\section*{Friction, stiffness and conductivity from the heating of a sliding Ag ball}

An Ag ball driven ultrasonically across a Au-finished Cu lead turns frictional work into heat at the interface. We derive the mean temperature rise of that interface, invert it for three unknown parameters, and carry the errors of the data through to each of them.

\subsection*{Model}

The tool presses the ball on the lead with normal force $P$ and moves parallel to the interface with displacement $A\sin 2\pi ft$. All amplitudes are zero-to-peak. The results hold under these premises:
\begin{enumerate}
\item The lead is at rest. A massless spring of stiffness $s$, which stands for all tangential compliance, joins tool and ball. The inertia of the ball is left out.
\item The contact is a circle of fixed radius $a$ that sticks or slides as a whole (full sliding). Friction follows Coulomb's law, with one constant coefficient $\mu$ for sticking and sliding.
\item All frictional work becomes heat, which enters each body uniformly over the circle. For the heat flow the circle is treated as stationary on both bodies.
\item Ball and lead are homogeneous half-spaces of constant conductivities $k_1$ and $k_2$, insulated outside the circle and at a common temperature far from it. The contact has no thermal resistance, so both faces have the same mean temperature. The Au finish enters through $\mu$ and is not a separate thermal layer.
\item Motion and temperature have reached a periodic state.
\end{enumerate}
The unknowns are $\mu$, $s$ and $K=k_1+k_2$. Their inferred values belong to this model system and are not material data for Ag, Au or Cu.

\subsection*{Forward problem}

The ball sticks until the spring force reaches $\mu P$, which takes an extension $A_0=\mu P/s$. For $A>A_0$ the ball trails the tool by $A_0$ at each turning point, so its slip amplitude is $X=A-A_0$. It covers a path $4X$ per cycle against the force $\mu P$, and the mean power is
\begin{equation}\label{eq:power}
Q=4\mu PXf .
\end{equation}

Averaging the heat equation over a period removes the time derivative. The cycle-averaged temperature rise therefore obeys Laplace's equation with the cycle-averaged flux. A point source $\mathrm{d}Q$ on the insulated surface of body $j$ raises the temperature at distance $\xi$ by $\mathrm{d}Q/(2\pi k_j\xi)$.

Let body $j$ take the power $Q_j$, with flux $q_j=Q_j/(\pi a^2)$. Place polar coordinates $(\xi,\varphi)$ on a point of the contact at radius $r$, with $\varphi$ measured from the outward radial direction. The rim then lies at $\xi=\sqrt{a^2-r^2\sin^2\varphi}-r\cos\varphi$. The area element $\xi\,\mathrm{d}\xi\,\mathrm{d}\varphi$ cancels the factor $1/\xi$, and the cosine term integrates to zero, which leaves the rise
\begin{equation}\label{eq:profile}
T_j(r)=\frac{q_j}{2\pi k_j}\int_0^{2\pi}\sqrt{a^2-r^2\sin^2\varphi}\;\mathrm{d}\varphi .
\end{equation}
We average over the circle, doing the radial integral first and using the symmetry of the four quadrants:
\begin{equation}\label{eq:mean}
\langle T_j\rangle=\frac{2}{a^2}\int_0^a T_j\,r\,\mathrm{d}r
=\frac{4q_ja}{3\pi k_j}\int_0^{\pi/2}\left(\cos\varphi+\frac{1}{1+\cos\varphi}\right)\mathrm{d}\varphi
=\frac{8Q_j}{3\pi^2ak_j}.
\end{equation}
Matching the two means, $\langle T_1\rangle=\langle T_2\rangle=\theta$, with $Q_1+Q_2=Q$ gives $Q_j=Qk_j/K$. The ratio $q_j/k_j$ is then the same on both sides, so by \eqref{eq:profile} the temperatures also agree at each point of the contact. The steady mean rise is
\begin{equation}\label{eq:rise}
\theta=\frac{8Q}{3\pi^2aK}=\frac{32\,\mu PXf}{3\pi^2a\,(k_1+k_2)} .
\end{equation}

\subsection*{Data}

The following values are made for this exercise and rounded as readings are. The frequency is $f=120$ kHz, the force is $P=(0.60\pm0.01)$ N, and the contact radius is $a=(30\pm1)\,\mu\mathrm{m}$. The mean rise is read at $n=5$ tool amplitudes, each time with an error $\sigma=0.04$ K.
\begin{center}
\begin{tabular}{lccccc}
\hline
$A_i$ ($\mu\mathrm{m}$) & 0.8 & 1.1 & 1.4 & 1.7 & 2.0 \\
$\theta_i$ (K) & 0.57 & 0.97 & 1.51 & 1.91 & 2.43 \\
\hline
\end{tabular}
\end{center}
At the mean amplitude $\bar A=1.4\,\mu\mathrm{m}$, a separate reading gives the frictional power $Q_c=(131\pm4)$ mW. The quoted errors are standard deviations of independent errors with zero mean. Frequency and amplitudes are taken as free of error.

\subsection*{Inversion}

Equation \eqref{eq:rise} is a straight line in the tool amplitude:
\begin{equation}\label{eq:line}
\theta=b\,(A-A_0),\qquad b=\frac{32\,\mu Pf}{3\pi^2aK}.
\end{equation}
Multiplying $\mu$, $s$ and $K$ by a common factor changes neither $b$ nor $A_0$. The temperatures thus leave that factor open, and the power reading is needed to fix it. Since $k_1$ and $k_2$ enter through their sum, these data determine neither conductivity separately, nor the share of heat that enters the ball.

Write the line as $\theta=\bar\theta+b(A-\bar A)$. Minimising the sum of squared residuals gives
\begin{equation}\label{eq:fit}
\bar\theta=\frac1n\sum_i\theta_i,\qquad
b=\frac1S\sum_i(A_i-\bar A)\,\theta_i,\qquad
S=\sum_i(A_i-\bar A)^2 .
\end{equation}
The table yields $\bar\theta=1.478$ K and $b=1.553\ \mathrm{K}/\mu\mathrm{m}$. The squared residuals, summed and divided by $\sigma^2$, give $\chi^2=3.1$, against an expectation of $n-2=3$ for a two-parameter line.

By \eqref{eq:line} the slip amplitude at $\bar A$ is $\bar X=\bar\theta/b=0.952\,\mu\mathrm{m}$. Equations \eqref{eq:power} and \eqref{eq:rise} now give the unknowns:
\begin{equation}\label{eq:inverse}
K=\frac{8Q_c}{3\pi^2a\bar\theta},\qquad
\mu=\frac{Q_c\,b}{4Pf\bar\theta},\qquad
A_0=\bar A-\frac{\bar\theta}{b},\qquad
s=\frac{\mu P}{A_0}.
\end{equation}

\subsection*{How the errors carry through}

Both estimates in \eqref{eq:fit} are linear in the readings, with weights $1/n$ and $(A_i-\bar A)/S$. Their variances are therefore $\sigma^2/n$ and $\sigma^2/S$. Their covariance is $\sigma^2\sum_i(A_i-\bar A)/(nS)=0$, so $\bar\theta$, $b$, $Q_c$, $a$ and $P$ are mutually uncorrelated. Their relative standard deviations are, in that order, $\varepsilon_\theta=1.2\,\%$, $\varepsilon_b=2.7\,\%$, $\varepsilon_Q=3.1\,\%$, $\varepsilon_a=3.3\,\%$ and $\varepsilon_P=1.7\,\%$.

We work to first order in the errors and define $\rho=\bar X/A_0=2.12$. Logarithmic differentiation of \eqref{eq:inverse} gives
\begin{equation}\label{eq:diff}
\begin{aligned}
\delta\ln K&=\delta\ln Q_c-\delta\ln a-\delta\ln\bar\theta,\\
\delta\ln\mu&=\delta\ln Q_c-\delta\ln P+\delta\ln b-\delta\ln\bar\theta,\\
\delta\ln A_0&=\rho\,(\delta\ln b-\delta\ln\bar\theta),\\
\delta\ln s&=\delta\ln Q_c+(1-\rho)(\delta\ln b-\delta\ln\bar\theta).
\end{aligned}
\end{equation}
On squaring and averaging, the cross terms vanish:
\begin{equation}\label{eq:var}
\begin{aligned}
\varepsilon_K^2&=\varepsilon_Q^2+\varepsilon_a^2+\varepsilon_\theta^2,\\
\varepsilon_\mu^2&=\varepsilon_Q^2+\varepsilon_P^2+\varepsilon_b^2+\varepsilon_\theta^2,\\
\varepsilon_{A_0}^2&=\rho^2(\varepsilon_b^2+\varepsilon_\theta^2),\\
\varepsilon_s^2&=\varepsilon_Q^2+(1-\rho)^2(\varepsilon_b^2+\varepsilon_\theta^2).
\end{aligned}
\end{equation}
Equations \eqref{eq:inverse} and \eqref{eq:var} give the solution.
\begin{center}
\begin{tabular}{lcc}
\hline
Parameter & Inferred value & Relative error \\
\hline
$K$ & $(798\pm37)\ \mathrm{W/(m\,K)}$ & $4.7\,\%$ \\
$\mu$ & $0.478\pm0.022$ & $4.6\,\%$ \\
$A_0$ & $(0.448\pm0.028)\,\mu\mathrm{m}$ & $6.3\,\%$ \\
$s$ & $(0.640\pm0.029)\ \mathrm{N}/\mu\mathrm{m}$ & $4.5\,\%$ \\
\hline
\end{tabular}
\end{center}
The threshold $A_0$ lies more than three standard deviations below the smallest amplitude, so the fit is consistent with the sliding condition $A>A_0$ at all five readings. The largest term in the variance of $K$ comes from the radius, and the largest in that of $\mu$ from the power.

A kink at $A_0=0.448\,\mu\mathrm{m}$ divides the fitted curve of $\theta$ against $A$ into a sticking range without heating and a sliding range in which $\theta$ climbs with slope $b=1.553\ \mathrm{K}/\mu\mathrm{m}$. The plot shows this curve with the five readings, at fixed $P=0.60$ N, $f=120$ kHz and $a=30\,\mu\mathrm{m}$. All readings lie in the sliding range, so the threshold is found by extrapolating the line to $\theta=0$.

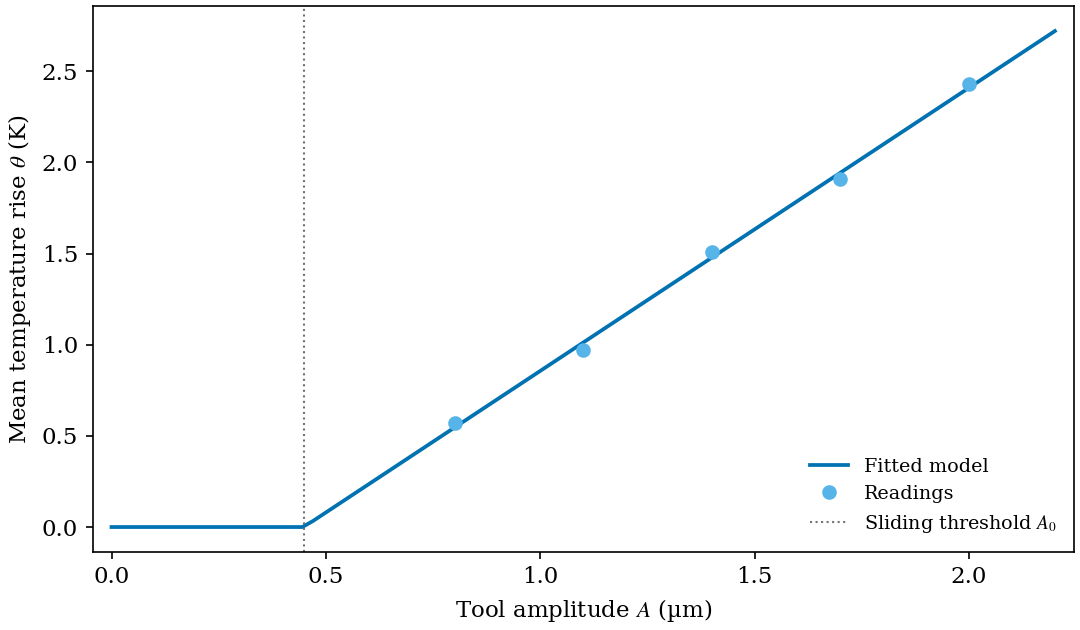

The estimates of $\mu$ and $K$ share $Q_c$ and $\bar\theta$. Averaging the product of the first two lines of \eqref{eq:diff} gives their correlation coefficient,
\begin{equation}
C_{\mu K}=\frac{\varepsilon_Q^2+\varepsilon_\theta^2}{\varepsilon_\mu\varepsilon_K}=0.50.
\end{equation}

A calibration error common to all readings is not contained in \eqref{eq:var}, but its effect follows from \eqref{eq:inverse}. If every temperature reading is too large by a factor $g$, both $b$ and $\bar\theta$ grow by $g$. The inferred $K$ is divided by $g$, while $\mu$, $A_0$ and $s$ are unchanged. If every amplitude is too large by a factor $h$, the slope is divided by $h$. The inferred $A_0$ is then multiplied by $h$, $\mu$ is divided by $h$ and $s$ by $h^2$, while $K$ is unchanged.

\subsection*{A prediction from the fitted model}

Change the force to $P'$ while keeping $A=\bar A$, $f$, $a$ and the three parameters fixed. By \eqref{eq:rise} the rise is proportional to $P'(\bar A-\mu P'/s)$. This parabola peaks at $P'=s\bar A/(2\mu)=0.94$ N, where the slip amplitude is $\bar A/2$ and
\begin{equation}\label{eq:peak}
\theta_{\max}=\frac{8fs\bar A^2}{3\pi^2aK}=\frac{b\bar A^2}{4A_0}.
\end{equation}
The second form shows that the errors of $Q_c$, $a$ and $P$ cancel. With the third line of \eqref{eq:diff},
\begin{equation}
\delta\ln\theta_{\max}=(1-\rho)\,\delta\ln b+\rho\,\delta\ln\bar\theta,\qquad
\varepsilon_{\max}^2=(1-\rho)^2\varepsilon_b^2+\rho^2\varepsilon_\theta^2 .
\end{equation}
Treating $s$, $a$ and $K$ as independent in the first form of \eqref{eq:peak} would miss the cancellation of the errors of $Q_c$ and $a$, and would overstate the relative error as $7.3\,\%$. With the correlations kept it is $4.0\,\%$, and the model predicts $\theta_{\max}=(1.70\pm0.07)$ K.